# Pattern shift with defocus for a two-beam focus target

**Student:** I want to turn a height error of the wafer into a sideways displacement of a printed grating. What has to be assumed?

**Lecturer:** These are the premises and conventions.

1. The $z$ axis points from the lens to the wafer, along the direction in which the light travels. The plane $z=0$ is the chosen best-focus plane. The wafer surface lies at $z=F$, so $F>0$ means a wafer farther from the lens.
2. The $x$ axis lies in the wafer plane, perpendicular to the grating lines. Every beam lies in the $xz$ plane. Its angle $\alpha$ is measured from $+z$ and counts as positive when the beam leans towards $+x$.
3. Two mutually coherent plane waves reach the wafer at angles $\alpha_0\neq\alpha_1$, both between $-\pi/2$ and $\pi/2$. They have the same wavelength $\lambda$ in the gap between lens and wafer, and $k=2\pi/\lambda$.
4. The time factor is $e^{-i\omega t}$. Intensity means $|\mathbf E|^2$, up to a constant factor.
5. Light reflected by the wafer does not return to it from the lens, and $F$ is constant during the exposure.

**Student:** Premise 3 worries me. A grating has orders on both sides. Why should there be two beams and not three?

**Lecturer:** Because the mask can be built to cancel one of them. Take a thin mask lit by one plane wave at normal incidence. Describe it at wafer scale and in the orientation of the image, with period $P$ and transmission

$$
t(x)=\begin{cases}1, & 0<x<P/4\\ i, & P/4<x<P/2\\ 0, & P/2<x<P.\end{cases}
$$

The factor $i$ is a phase step of $\pi/2$. The amplitude of order $m$ is the Fourier coefficient

$$
c_m=\frac1P\int_0^P t(x)\,e^{-2\pi i m x/P}\,dx .
$$

The second open quarter is the first one displaced by $P/4$ and multiplied by $i$. The displacement contributes $e^{-i\pi m/2}$, so for $m\neq0$

$$
c_m=\frac{1-e^{-i\pi m/2}}{2\pi i m}\left(1+i\,e^{-i\pi m/2}\right).
$$

For $m=+1$ the exponential is $-i$ and the bracket is $1+i(-i)=2$. For $m=-1$ the exponential is $+i$ and the bracket is $1+i\cdot i=0$. Together with the direct integral for $m=0$ this gives

$$
c_0=\frac{1+i}{4},\qquad c_{1}=\frac{1-i}{\pi},\qquad c_{-1}=0 .
$$

**Student:** That removes one order. What about $m=\pm2$ and beyond?

**Lecturer:** Let the lens deliver order $m$ to the wafer with lateral wavenumber $2\pi m/P$. The lateral wavenumber of a plane wave is $k\sin\alpha$, so

$$
\sin\alpha_m=\frac{m\lambda}{P}.
$$

If $\lambda/P>1/2$, every order with $|m|\ge2$ would need $|\sin\alpha_m|>1$. No propagating plane wave at a real angle satisfies that. If the lens also accepts $\alpha_1$, two waves remain: order 0 at $\alpha_0=0$ and order $+1$ at $\alpha_1=\arcsin(\lambda/P)$.

**Student:** Would a symmetric grating with three beams not shift as well?

**Lecturer:** Test it. Let orders $-1$ and $+1$ have equal amplitudes $B$, let order 0 have amplitude $A$, and take all polarizations along the grating lines. At height $F$ the field is

$$
E=A\,e^{ikF}+B\,e^{ikF\cos\alpha_1}\left(e^{2\pi i x/P}+e^{-2\pi i x/P}\right)
= A\,e^{ikF}+2B\,e^{ikF\cos\alpha_1}\cos\frac{2\pi x}{P}.
$$

This is an even function of $x$ at every $F$, so its intensity is even too. Defocus changes the profile, but its centre of symmetry stays at $x=0$. The asymmetry of the phase grating is what permits a displacement proportional to $F$.

## The fringe phase

**Student:** Then show me the displacement for two beams. Please keep the angles general.

**Lecturer:** Write the two waves with complex vector amplitudes $\mathbf A_0$ and $\mathbf A_1$, which contain polarization and any fixed phase:

$$
\mathbf E_j=\mathbf A_j\exp\left[ik\left(x\sin\alpha_j+z\cos\alpha_j\right)\right],\qquad j=0,1 .
$$

The intensity of the sum at $z=F$ is

$$
I(x,F)=|\mathbf A_0|^2+|\mathbf A_1|^2+2\,\mathrm{Re}\left[\mathbf A_0^*\cdot\mathbf A_1\,e^{i(qx+pF)}\right],
$$

with

$$
q=k(\sin\alpha_1-\sin\alpha_0),\qquad p=k(\cos\alpha_1-\cos\alpha_0).
$$

Set $\mathbf A_0^*\cdot\mathbf A_1=|C|e^{i\gamma}$ and assume $|C|\neq0$, since otherwise there are no fringes. Then

$$
I(x,F)=|\mathbf A_0|^2+|\mathbf A_1|^2+2|C|\cos(qx+pF+\gamma).
$$

**Student:** Does defocus not wash out the fringes?

**Lecturer:** Look at where $F$ occurs. It is absent from the mean level and from the factor $2|C|$. It enters through the argument of the cosine, so the contrast of these two plane waves does not change with $F$.

**Student:** And the pitch?

**Lecturer:** The cosine repeats when $qx$ changes by $2\pi$. The pitch is therefore

$$
P=\frac{2\pi}{|q|}=\frac{\lambda}{|\sin\alpha_1-\sin\alpha_0|},
$$

which is also independent of $F$.

## From phase to displacement

**Lecturer:** Follow one bright fringe, labelled by an integer $N$. Its position $x_N(F)$ obeys

$$
q\,x_N(F)+pF+\gamma=2\pi N .
$$

Subtract the same equation at $F=0$. The constants $\gamma$ and $2\pi N$ cancel:

$$
q\left[x_N(F)-x_N(0)\right]+pF=0 .
$$

The displacement $\Delta x=x_N(F)-x_N(0)$ is thus

$$
\Delta x=-\frac pq F=-F\,\frac{\cos\alpha_1-\cos\alpha_0}{\sin\alpha_1-\sin\alpha_0}.
$$

**Student:** May we divide by $q$?

**Lecturer:** Yes. On the interval from $-\pi/2$ to $\pi/2$ the sine increases strictly, so $\alpha_0\neq\alpha_1$ implies $q\neq0$. Now define the mean angle $s=(\alpha_0+\alpha_1)/2$ and the half-difference $d=(\alpha_1-\alpha_0)/2$. The sum-to-product identities give

$$
\cos\alpha_1-\cos\alpha_0=-2\sin s\,\sin d,\qquad
\sin\alpha_1-\sin\alpha_0=2\cos s\,\sin d .
$$

The factor $2\sin d$ is nonzero and cancels. Since $|s|<\pi/2$, $\cos s$ is nonzero as well. The two minus signs combine to a plus:

$$
\boxed{\;\Delta x=F\tan\frac{\alpha_0+\alpha_1}{2}\;}
$$

**Student:** I would have guessed something else. At normal incidence, beam 0 goes straight down and moves by zero. Beam 1 moves by $F\tan\alpha_1$. Why is the fringe displacement not the average, $\tfrac12F\tan\alpha_1$?

**Lecturer:** Because a fringe is a place of fixed phase difference, and that condition averages the angles, not their tangents. For $\alpha_0=0$ and $0<\alpha_1<\pi/2$ the double-angle formula reads

$$
\frac12\tan\alpha_1=\frac{\tan(\alpha_1/2)}{1-\tan^2(\alpha_1/2)} .
$$

The denominator lies between 0 and 1, so your guess exceeds the derived slope $\tan(\alpha_1/2)$ throughout this interval.

The two curves start out together at small angles and separate ever faster as $\alpha_1$ grows, with your guess on top. They show the displacement per unit of defocus, $\Delta x/F$, against the angle of beam 1, while beam 0 stays at normal incidence, $\alpha_0=0$.

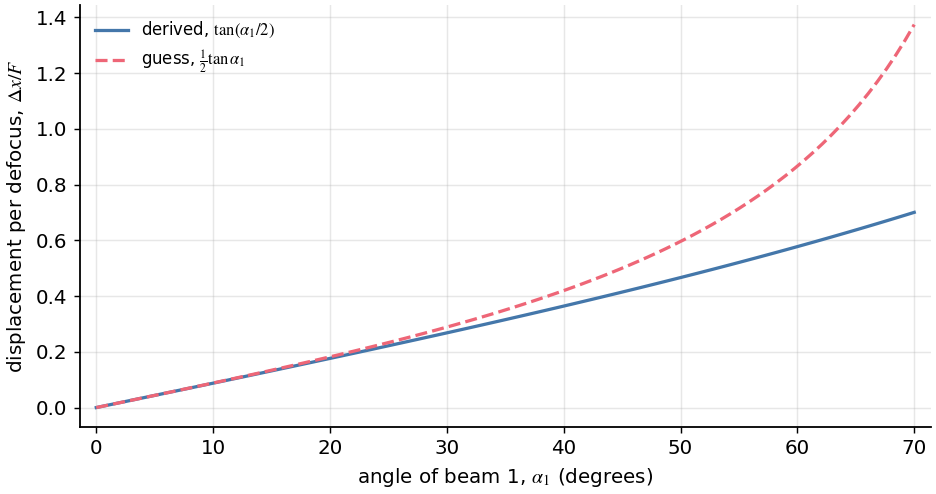

**Student:** Is there a picture in words for the correct rule?

**Lecturer:** As $F$ grows, a bright fringe traces a line in the $xz$ plane with slope $dx/dz=\tan s$. That line makes the angle $s$ with the $z$ axis, so it bisects the two beam directions. If the beams are symmetric, $\alpha_1=-\alpha_0$, the bisector is vertical and the displacement is zero.

**Student:** So two beams are not enough by themselves. Their mean angle must differ from zero.

**Lecturer:** Correct. The sign follows too: for $s>0$ and a wafer farther from the lens, the pattern moves towards $+x$.

## Does the resist change the angle?

**Student:** Now my main objection. The pattern is recorded inside the resist, where refraction changes the directions. Should I not use the refracted angles?

**Lecturer:** Separate two depths: the height $F$ of the wafer in the gap, and the depth $\zeta$ below the resist surface. Assume that the resist and the layers below it are planar and laterally uniform, respond linearly, and keep their optical constants during exposure. At the resist surface, incident wave $j$ carries the factor

$$
\exp\left[ik\left(x\sin\alpha_j+F\cos\alpha_j\right)\right].
$$

Lateral uniformity preserves the $x$ dependence. Linearity carries the constant factor $e^{ikF\cos\alpha_j}$ through unchanged. The field at depth $\zeta$ is therefore

$$
\mathbf E_j(x,\zeta;F)=\mathbf G_j(\zeta)\exp\left[ik\left(x\sin\alpha_j+F\cos\alpha_j\right)\right].
$$

The vector $\mathbf G_j(\zeta)$ contains refraction, absorption and all reflections within the stack. It does not contain $F$, because the stack moves together with the wafer.

**Student:** But $\mathbf G_0^*\cdot\mathbf G_1$ has a phase that depends on depth.

**Lecturer:** It does, and that phase takes the place of $\gamma$. It can displace the fringes at one depth relative to those at another. When you compare two values of $F$ at the same $\zeta$, it cancels, as $\gamma$ did. The whole intensity distribution obeys

$$
I(x,\zeta;F)=I(x-F\tan s,\,\zeta;\,0).
$$

So the angles in the gap govern the displacement with wafer height, at every depth in the resist.

**Student:** And the developed resist line?

**Lecturer:** Assume that baking and development treat all lateral positions alike, and consider a region far enough inside the target that its borders do not affect it. A translated exposure then gives the same resist profile, translated by the same amount. The printed grating moves by $F\tan s$, whatever its line shape. This makes focus readable as an overlay-like displacement.

## Two mirrored gratings

**Student:** A real overlay error also displaces the grating. How could I tell the two apart?

**Lecturer:** Print a second grating B next to the first one, A, with the mirrored mask $t_B(x)=t(-x)$. Replacing $x$ by $-x$ in the Fourier integral gives $c_m^{B}=c_{-m}$. Grating B therefore sends out orders 0 and $-1$, at angles $0$ and $-\alpha_1$.

**Student:** Would mirroring the mask also work with tilted illumination?

**Lecturer:** The opposite shift requires both angles to be reversed, from $(\alpha_0,\alpha_1)$ to $(-\alpha_0,-\alpha_1)$. At normal incidence the mirrored mask achieves this, because $-\alpha_0=\alpha_0=0$. For $\alpha_0\neq0$ the illumination of B has to be mirrored too, since order 0 keeps the direction of the illumination. With both angles reversed, $s$ becomes $-s$ and

$$
\Delta x_A=F\tan s,\qquad \Delta x_B=-F\tan s .
$$

**Student:** Do A and B at least coincide at best focus?

**Lecturer:** They have different design positions. Suppose that the lens adds no relative phase and that both orders have the same polarization, along the lines. For A, the fringe phase at $F=0$ is the argument of

$$
c_0^*c_1=\frac{(1-i)^2}{4\pi}=-\frac{i}{2\pi},
$$

which is $-\pi/2$. The bright fringe satisfies $2\pi x/P-\pi/2=0$, so it lies at $x=P/4$, the middle of the open half-period. By reflection, the fringe of B lies at $x=-P/4$. These positions form a baseline that must be subtracted. A fixed phase error of the lens changes the baseline but not the slope with $F$, because it is part of $\gamma$.

Let $u_A$ and $u_B$ be the displacements after subtraction of the baseline, measured against a grating in an earlier layer. Let both targets have the same $F$ and the same overlay displacement $\delta$. Then

$$
u_A=\delta+F\tan s,\qquad u_B=\delta-F\tan s .
$$

Subtracting and adding these equations gives

$$
u_A-u_B=2F\tan s,\qquad u_A+u_B=2\delta .
$$

The relative shift is twice that of a single grating, and the overlay displacement has dropped out of it. For $s\neq0$,

$$
F=\frac{u_A-u_B}{2\tan s},\qquad \delta=\frac{u_A+u_B}{2}.
$$

**Student:** One line of a grating looks like the next. How do I know that I have not slipped by a period?

**Lecturer:** From the positions alone, you do not. The difference $u_A-u_B$ is known up to a multiple of $P$, so $F$ is known up to a multiple of

$$
F_P=\frac{P}{2|\tan s|}.
$$

Insert the pitch, and use $|\tan s|=|\cos\alpha_1-\cos\alpha_0|/|\sin\alpha_1-\sin\alpha_0|$ from the derivation. The sine differences cancel:

$$
F_P=\frac{\lambda}{2|\cos\alpha_1-\cos\alpha_0|}.
$$

If you know beforehand that $|F|<F_P/2$, one value remains. If you also know that $|\delta|<P/2$, the overlay displacement is fixed as well, because $\delta=u_A-F\tan s$ is then determined up to a multiple of $P$.

## Numbers for a dry exposure

**Student:** Let me try it. The wavelength in the gap is 193 nm, and grating A sends its beams at 0 and 40 degrees. After baseline subtraction, my made-up readings are $u_A=$ 27 nm and $u_B=$ −9 nm.

**Lecturer:** Start with the pitch and the beam count.

**Student:** The pitch is $P=\lambda/\sin\alpha_1=$ 300 nm. The ratio $\lambda/P$ is 0.643, which is above $1/2$, so the orders with $|m|\ge2$ are absent. The mean angle is 20 degrees, and its tangent is 0.364. One grating therefore moves by 0.364 nm per nanometre of defocus, and the mirrored pair separates by 0.728 nm per nanometre.

**Lecturer:** And the wafer height?

**Student:** The readings differ by 36 nm, so

$$
F=\frac{u_A-u_B}{2\tan s}
$$

gives 49.5 nm. The sign is positive: the wafer is too far from the lens. The overlay displacement is half the sum of the readings, 9 nm.

**Lecturer:** What would your first guess have returned?

**Student:** With $\tfrac12\tan\alpha_1$ as the slope of one grating, I would have found 42.9 nm, which is too small by 6.55 nm.

**Lecturer:** Now state the condition under which your value is the right branch.

**Student:** The repeat distance in focus is $F_P=$ 412 nm. I must know beforehand that the wafer lies within 206 nm of best focus on either side, and that the overlay displacement is smaller in magnitude than 150 nm. Under these two conditions the readings give a defocus of 49.5 nm and an overlay displacement of 9 nm.